# Inversion of the desorption order by unequal prefactors

An etch cycle consists of a modification step, in which a reagent binds to the surface atoms of a solid, and a removal step, in which the surface is heated with the reagent supply shut off. A *modified site* is a surface atom together with its bound reagent. It can be emptied through two channels. In the product channel, labelled $p$, the reagent leaves together with the surface atom and the site is etched. In the reagent channel, labelled $r$, the reagent leaves alone and the surface atom stays.

The problems below rest on three premises.

1. The modified sites are identical and independent. Each is emptied by a single first-order event, and both channels start from the same state of the site.
2. Nothing that has left returns to the surface, and an emptied site is inert until the next modification step.
3. The rate constants have the Arrhenius form, with barriers $E_j>0$ and prefactors $\nu_j>0$ that do not depend on the temperature $T$:

$$k_j=\nu_j\exp\left(-\frac{E_j}{k_BT}\right),\qquad j=p,r. \tag{1}$$

Here $k_B$ is Boltzmann's constant and the barriers are energies per site. The channel with the larger rate constant is called *preferred*. Differences are taken as product minus reagent, and we abbreviate

$$K=k_p+k_r,\qquad \Delta E=E_p-E_r,\qquad L=\ln\frac{\nu_p}{\nu_r}.$$

## Problem 1. Two exits from one site

All sites are modified at time $t=0$, and the temperature is held constant.

(a) Find the fraction $n(t)$ of sites still modified, the fraction $P(t)$ that have released the product, and the fraction $R(t)$ that have released the reagent alone. What fraction $f$ of the emptied sites has been etched?

(b) Each modification step restores full coverage of a fixed number of sites, and one product event per site removes a depth $d$. Find the etch per cycle for a removal step of duration $\tau$, and the amount of reagent spent per atom removed.

**Solution.** (a) Both channels draw on the same population, so

$$\frac{dn}{dt}=-Kn,\qquad \frac{dP}{dt}=k_pn,\qquad \frac{dR}{dt}=k_rn,$$

with $n(0)=1$ and $P(0)=R(0)=0$. The first equation gives $n=e^{-Kt}$. Inserting this in the other two and integrating,

$$P(t)=\frac{k_p}{K}\left(1-e^{-Kt}\right),\qquad R(t)=\frac{k_r}{K}\left(1-e^{-Kt}\right). \tag{2}$$

The three fractions add up to one. The two outgoing fluxes, $k_pn$ and $k_rn$, decay with the same time constant $1/K$, so their ratio stays at $k_p/k_r$ throughout the step. The fraction of the emptied sites that has been etched is therefore independent of time:

$$f=\frac{P}{P+R}=\frac{k_p}{k_p+k_r}. \tag{3}$$

As $t\to\infty$ every site is emptied and $P\to f$. We call $f$ the *fraction etched*.

(b) The etch per cycle is

$$d\,P(\tau)=f\,d\left(1-e^{-K\tau}\right).$$

It saturates with increasing $\tau$ at $fd$, which is less than $d$: a site that has lost its reagent cannot be etched later in the same step. Each emptied site takes up one new reagent unit in the next modification step, while a site that is still modified needs none. The number of reagent units spent per atom removed is thus $(P+R)/P=1/f$.

## Problem 2. The fraction etched as a function of temperature

Express $f$ through the barriers and prefactors. Show that it is monotonic in $T$ when $\Delta E\neq0$, and find its limits at low and high temperature.

**Solution.** Divide the numerator and denominator of Eq. (3) by $k_p$. By Eq. (1), $k_r/k_p=(\nu_r/\nu_p)\exp(\Delta E/k_BT)$, so

$$\boxed{f(T)=\frac{1}{1+\dfrac{\nu_r}{\nu_p}\exp\left(\dfrac{E_p-E_r}{k_BT}\right)}} \tag{4}$$

The four parameters enter through the two combinations $\Delta E$ and $L$. Raising both barriers by the same amount, or multiplying both prefactors by the same factor, changes the time needed to empty the sites and leaves $f$ as it was. An equivalent form of Eq. (4) is

$$\ln\frac{f}{1-f}=\ln\frac{k_p}{k_r}=L-\frac{\Delta E}{k_BT}. \tag{5}$$

As a function of $1/T$ this is a straight line with intercept $L$ and slope $-\Delta E/k_B$. The derivative of its left side with respect to $f$ is $1/[f(1-f)]$, so differentiation with respect to $T$ gives

$$\frac{df}{dT}=f(1-f)\,\frac{\Delta E}{k_BT^2}. \tag{6}$$

Since $0<f<1$, the derivative has the sign of $\Delta E$. Heating increases the share of the channel with the higher barrier, whatever the prefactors are.

As $T\to0$, the exponential in Eq. (4) diverges for $\Delta E>0$ and vanishes for $\Delta E<0$, so that $f\to0$ or $f\to1$ respectively. In either case the lower barrier takes all the sites. As $T\to\infty$ the exponential tends to one, and

$$f\to f_\infty=\frac{\nu_p}{\nu_p+\nu_r}. \tag{7}$$

The barriers thus decide the preferred channel in the cold limit, and the prefactors decide it in the hot limit.

## Problem 3. The inversion temperature

(a) Find the temperature $T^*$ at which the preferred channel changes, and the condition for it to exist.

(b) For $\Delta E>0$ and $L>0$, find the slope of $f$ at $T^*$ and the temperature at which $f$ reaches a prescribed value $f_0$.

**Solution.** (a) The preference changes where $k_p=k_r$, that is, where $f=1/2$ and the right side of Eq. (5) vanishes. For $L\neq0$ this gives

$$\boxed{T^*=\frac{E_p-E_r}{k_B\ln(\nu_p/\nu_r)}} \tag{8}$$

The solution is a temperature provided it is positive, which requires $\Delta E$ and $L$ to have the same sign: the channel with the higher barrier must also have the larger prefactor. The right side of Eq. (5) is linear in $1/T$ with nonzero slope, so it changes sign at $T^*$ and at no other temperature. Reading off its sign gives the following cases.

| Barriers | Prefactors | Preferred channel |
|---|---|---|
| $E_p>E_r$ | $\nu_p>\nu_r$ | reagent below $T^*$, product above |
| $E_p<E_r$ | $\nu_p<\nu_r$ | product below $T^*$, reagent above |
| $E_p>E_r$ | $\nu_p\le\nu_r$ | reagent at every temperature |
| $E_p<E_r$ | $\nu_p\ge\nu_r$ | product at every temperature |

For $E_p=E_r$ the fraction etched equals $f_\infty$ at every temperature, and there is no inversion. The first two rows show that the ordering $E_p<E_r$ is neither necessary nor sufficient for the product to be preferred. The criterion at a given temperature is $\Delta E<k_BTL$.

(b) Substituting $\Delta E=k_BT^*L$ in Eqs. (4) and (6) gives

$$f=\frac{1}{1+\exp\left[L\left(T^*/T-1\right)\right]},\qquad \left.\frac{df}{dT}\right|_{T^*}=\frac{L}{4T^*}. \tag{9}$$

At fixed $T^*$, the change of preference is sharper the larger the prefactor ratio. Setting $f=f_0$ in Eq. (5) and solving for the temperature,

$$T_0=\frac{\Delta E}{k_B\left[L-\ln\dfrac{f_0}{1-f_0}\right]}. \tag{10}$$

The bracket is positive when $f_0<f_\infty$. A target at or above $f_\infty$ is reached at no finite temperature.

## Problem 4. Where unequal prefactors come from

Describe the site and its surroundings by $N$ classical vibrational degrees of freedom. The modified state is a harmonic well, in thermal equilibrium, with angular frequencies $\omega_i$. Channel $j$ leads through a dividing surface whose lowest point lies $E_j$ above the bottom of the well. Within that surface the motion is harmonic, with $N-1$ angular frequencies $\omega_{j,i}$. A trajectory that crosses a dividing surface outwards does not come back.

Use transition-state theory to find $\nu_p/\nu_r$, and express $T^*$ through an entropy difference.

**Solution.** Under these conditions transition-state theory gives

$$k_j=\frac{k_BT}{2\pi\hbar}\,\frac{Z_j}{Z_0}\exp\left(-\frac{E_j}{k_BT}\right),$$

where $Z_0$ and $Z_j$ are the partition functions of the well and of the dividing surface, each with energies counted from its own minimum. A classical harmonic mode of angular frequency $\omega$ contributes a factor $k_BT/\hbar\omega$. There are $N$ such factors in $Z_0$ and $N-1$ in $Z_j$. The powers of $k_BT/\hbar$ therefore cancel against the factor in front, leaving

$$\nu_j=\frac{1}{2\pi}\,\frac{\prod_{i=1}^{N}\omega_i}{\prod_{i=1}^{N-1}\omega_{j,i}}.$$

This prefactor is independent of temperature, as premise 3 requires. Because both channels start from the same well, its frequencies drop out of the ratio:

$$\frac{\nu_p}{\nu_r}=\prod_{i=1}^{N-1}\frac{\omega_{r,i}}{\omega_{p,i}}. \tag{11}$$

The larger prefactor belongs to the channel whose dividing surface has the smaller product of frequencies, that is, the softer modes.

The free energy of one mode is $-k_BT\ln(k_BT/\hbar\omega)$. Minus its temperature derivative is the entropy, $k_B[1+\ln(k_BT/\hbar\omega)]$. Summing over the modes of each dividing surface and subtracting,

$$\Delta S=S_p-S_r=k_B\sum_{i=1}^{N-1}\ln\frac{\omega_{r,i}}{\omega_{p,i}}=k_BL.$$

Each mode has mean energy $k_BT$, and the two surfaces have the same number of modes, so their mean energies differ by $\Delta E$. Their free energies then differ by $\Delta E-T\Delta S$, and Eqs. (4) and (8) become

$$f=\frac{1}{1+\exp\left[(\Delta E-T\Delta S)/k_BT\right]},\qquad T^*=\frac{\Delta E}{\Delta S}. \tag{12}$$

The preferred channel is the one whose dividing surface has the lower free energy, and $T^*$ is the temperature at which the two free energies are equal.

## Problem 5. A removal step of finite duration

Take $\Delta E>0$ and $L>0$.

(a) Find the common value $k^*$ of the two rate constants at $T^*$.

(b) Call an isothermal step of duration $\tau$ *complete* if it empties at least a fraction $q<1$ of the sites. For which durations can a step be complete while the reagent channel is still preferred?

**Solution.** (a) By Eq. (8), $1/k_BT^*=L/\Delta E$. Equation (1) then gives

$$k^*=\nu_p\exp\left(-\frac{E_pL}{\Delta E}\right)=\nu_p\left(\frac{\nu_r}{\nu_p}\right)^{E_p/\Delta E}. \tag{13}$$

Unlike $T^*$, this rate depends on the height of the barriers as well as on their difference.

(b) The emptied fraction is $1-e^{-K\tau}$, and $K$ rises strictly with temperature from zero towards $\nu_p+\nu_r$. The lowest temperature $T_q$ of a complete step therefore solves

$$K(T_q)\,\tau=\ln\frac{1}{1-q}, \tag{14}$$

provided $(\nu_p+\nu_r)\tau$ exceeds the right side. Since $K(T^*)=2k^*$, the inequality $T_q<T^*$ is equivalent to

$$\tau>\tau_c=\frac{1}{2k^*}\ln\frac{1}{1-q}. \tag{15}$$

For $\tau>\tau_c$ there is a range $T_q\le T<T^*$ in which the step is complete and yet more than half of the emptied sites have lost their reagent without being etched. In this range the etch per cycle stays below $d/2$ however long the step lasts. For $\tau<\tau_c$, every complete step lies above $T^*$ and favours the product.

## Problem 6. Heating at a constant rate

Keep $\Delta E>0$ and $L>0$, and let the temperature rise as $T=bt$, with the ramp counted from $T=0$ and continued until all sites are empty. The rate constants follow Eq. (1) at the instantaneous temperature. Find the temperature $T_m$ by which half of the sites have been emptied, and the total fraction etched $F(b)$. Show that $F$ increases with the heating rate $b$.

**Solution.** With $dt=dT/b$, the population obeys $dn/dT=-Kn/b$, so

$$n(T)=e^{-G(T)/b},\qquad G(T)=\int_0^TK(T')\,dT'.$$

The substitution $T'=T/w$ turns each term of $G$ into an exponential integral, $\mathcal E_2(z)=\int_1^\infty w^{-2}e^{-zw}\,dw$:

$$G(T)=T\left[\nu_p\,\mathcal E_2\!\left(\frac{E_p}{k_BT}\right)+\nu_r\,\mathcal E_2\!\left(\frac{E_r}{k_BT}\right)\right]. \tag{16}$$

Because $K$ is positive and increasing, $G$ rises strictly from zero without bound. The condition $n=1/2$ has the single solution given by

$$G(T_m)=b\ln2. \tag{17}$$

Hence $T_m$ exceeds $T^*$ when $b$ exceeds $b_m=G(T^*)/\ln2$. On a slower ramp, more than half of the sites are emptied before the product channel becomes the preferred one.

The total fraction etched is the integral of the product flux:

$$F(b)=\frac1b\int_0^\infty k_p(T)\,e^{-G(T)/b}\,dT. \tag{18}$$

Write $k_p=fK$ and introduce $u=G(T)/b$, for which $du=K\,dT/b$. Then

$$F(b)=\int_0^\infty f(T_u)\,e^{-u}\,du,\qquad G(T_u)=bu.$$

Thus $F$ is an average of the isothermal fraction, with a weight $e^{-u}$ that does not depend on $b$. At each $u>0$ a larger $b$ means a larger $T_u$, and by Eq. (6) a larger $f(T_u)$. Therefore $F$ increases strictly with $b$.

As $b\to0$ each $T_u$ tends to zero, and as $b\to\infty$ each tends to infinity. Since $0<f<1$, the dominated convergence theorem gives $F\to0$ and $F\to f_\infty$ in these limits. With $L>0$ we have $f_\infty>1/2$, so $F$ passes through $1/2$ at one heating rate. The heating rate can thus select which species carries away most of the reagent.

## Problem 7. Gallium chloride against atomic chlorine on GaAs

Model a chlorinated GaAs surface as a set of sites, each a gallium atom carrying one chlorine atom, that obey premises 1 to 3. The product is GaCl and the reagent is atomic Cl. Arsenic is taken to leave in a separate step that affects neither rate constant, so $f$ counts gallium atoms removed. The following barriers and prefactors are assumed parameters, and all results below belong to this model.

| Channel | Assumed barrier (eV) | Assumed prefactor (s⁻¹) |
|---|---|---|
| GaCl ($p$) | 2.2 | 10¹⁶ |
| Cl ($r$) | 1.8 | 10¹³ |

(a) Find $T^*$, $k^*$ and the slope of $f$ at $T^*$. How far does $T^*$ move if the prefactor ratio is ten times larger or smaller? If the ratio arises from four modes, each softer by the same factor in the GaCl channel, what is that factor?

(b) Tabulate the rate constants, $f$, and the fraction $P$ etched in a step of 1 s at 550, 650, 750 and 850 K. Compare with equal prefactors at 750 K, and find the temperature at which $f$ reaches 0.9.

(c) For $q$ = 0.99, find $\tau_c$ and the lowest temperatures of complete steps lasting 1 s and 100 s.

(d) Find $b_m$, and evaluate $T_m$ and $F$ for heating rates of 0.1, 10, 1000 and 10⁵ K/s.

**Solution.** (a) The barrier difference is $\Delta E$ = 0.40 eV and the logarithm of the prefactor ratio is $L$ = 6.91. Both are positive, so the order inverts, and Eq. (8) gives

$T^*$ = 672 K.

Below this temperature the model surface releases mainly atomic chlorine. Above it the surface releases mainly GaCl, although GaCl has the higher barrier. At $T^*$ each channel has the rate constant $k^*$ = 0.316 s⁻¹ by Eq. (13), and the slope from Eq. (9) is 0.00257 K⁻¹.

A tenfold change of the prefactor ratio changes $L$ by $\pm\ln10$. The larger ratio lowers $T^*$ to 504 K, and the smaller one raises it to 1008 K. By Eq. (11), four equally softened modes account for the assumed ratio if each frequency is lower by the factor $(\nu_p/\nu_r)^{1/4}$ = 5.62.

(b) Equations (1), (4) and (2) give the following values.

| $T$ (K) | $k_p$ (s⁻¹) | $k_r$ (s⁻¹) | $f$ | $P$ after 1 s |
|---|---|---|---|---|
| 550 | 6.93 × 10⁻⁵ | 3.21 × 10⁻⁴ | 0.178 | 6.93 × 10⁻⁵ |
| 650 | 0.0876 | 0.111 | 0.442 | 0.0794 |
| 750 | 16.5 | 8.03 | 0.672 | 0.672 |
| 850 | 903 | 213 | 0.810 | 0.810 |

The order of the rate constants reverses between the second and third rows. In the last two rows the step has saturated, and the etch per cycle is set by the branching between the channels. The number of chlorine atoms spent per gallium atom removed, $1/f$, falls from 5.63 in the first row to 1.24 in the last.

With equal prefactors and the same barriers, Eq. (4) would give $f$ = 0.00205 at 750 K, in place of 0.672. Ranking the channels by their barriers therefore picks the wrong majority species at this temperature.

The fraction etched rises earlier and more steeply the larger the prefactor ratio, as the curves of Eq. (4) at fixed $\Delta E$ = 0.40 eV show. They cross $f=1/2$ at $T^*$ = 672 K for the assumed ratio $\nu_p/\nu_r$ = 1000, at 504 K for a ratio ten times larger, and at 1008 K for one ten times smaller. With equal prefactors $f$ stays close to zero over the whole range, and the order never inverts.

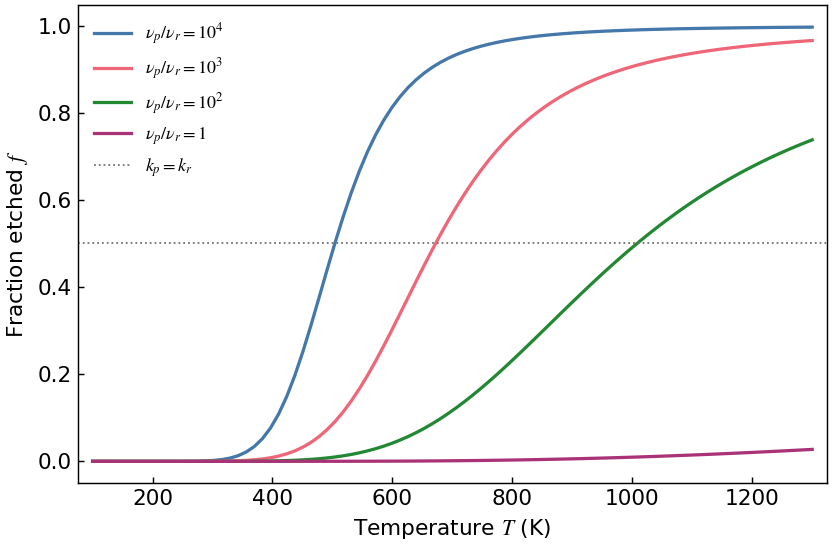

The target $f_0$ = 0.9 lies below the limit $f_\infty$ = 0.999, so Eq. (10) applies and gives $T_0$ = 985 K. At that temperature the modified sites decay with the time constant $1/K$ = 1.61 × 10⁻⁵ s.

(c) Equation (15) gives $\tau_c$ = 7.28 s. The step of 1 s is shorter than this. By Eq. (14) it is complete from 713 K upwards, which is above $T^*$, and the fraction etched at that temperature is 0.597. The step of 100 s is longer than $\tau_c$ and is already complete at 624 K, where the fraction etched is 0.370. Lengthening the step in order to lower its temperature thus takes the model from the GaCl side of the inversion to the chlorine side.

(d) Equation (16) at $T^*$ gives $b_m$ = 17.0 K/s. Solving Eq. (17) and integrating Eq. (18) numerically gives the following values.

| $b$ (K/s) | $T_m$ (K) | $F$ |
|---|---|---|
| 0.1 | 587 | 0.262 |
| 10 | 662 | 0.465 |
| 1000 | 755 | 0.671 |
| 10⁵ | 873 | 0.823 |

On the two slower ramps $T_m$ lies below $T^*$, and most of the chlorine leaves as atoms, even though the ramp later passes through temperatures at which GaCl is preferred. On the two faster ramps more than half of the sites are still modified when the surface reaches 672 K, and most of the chlorine leaves as GaCl, taking gallium with it.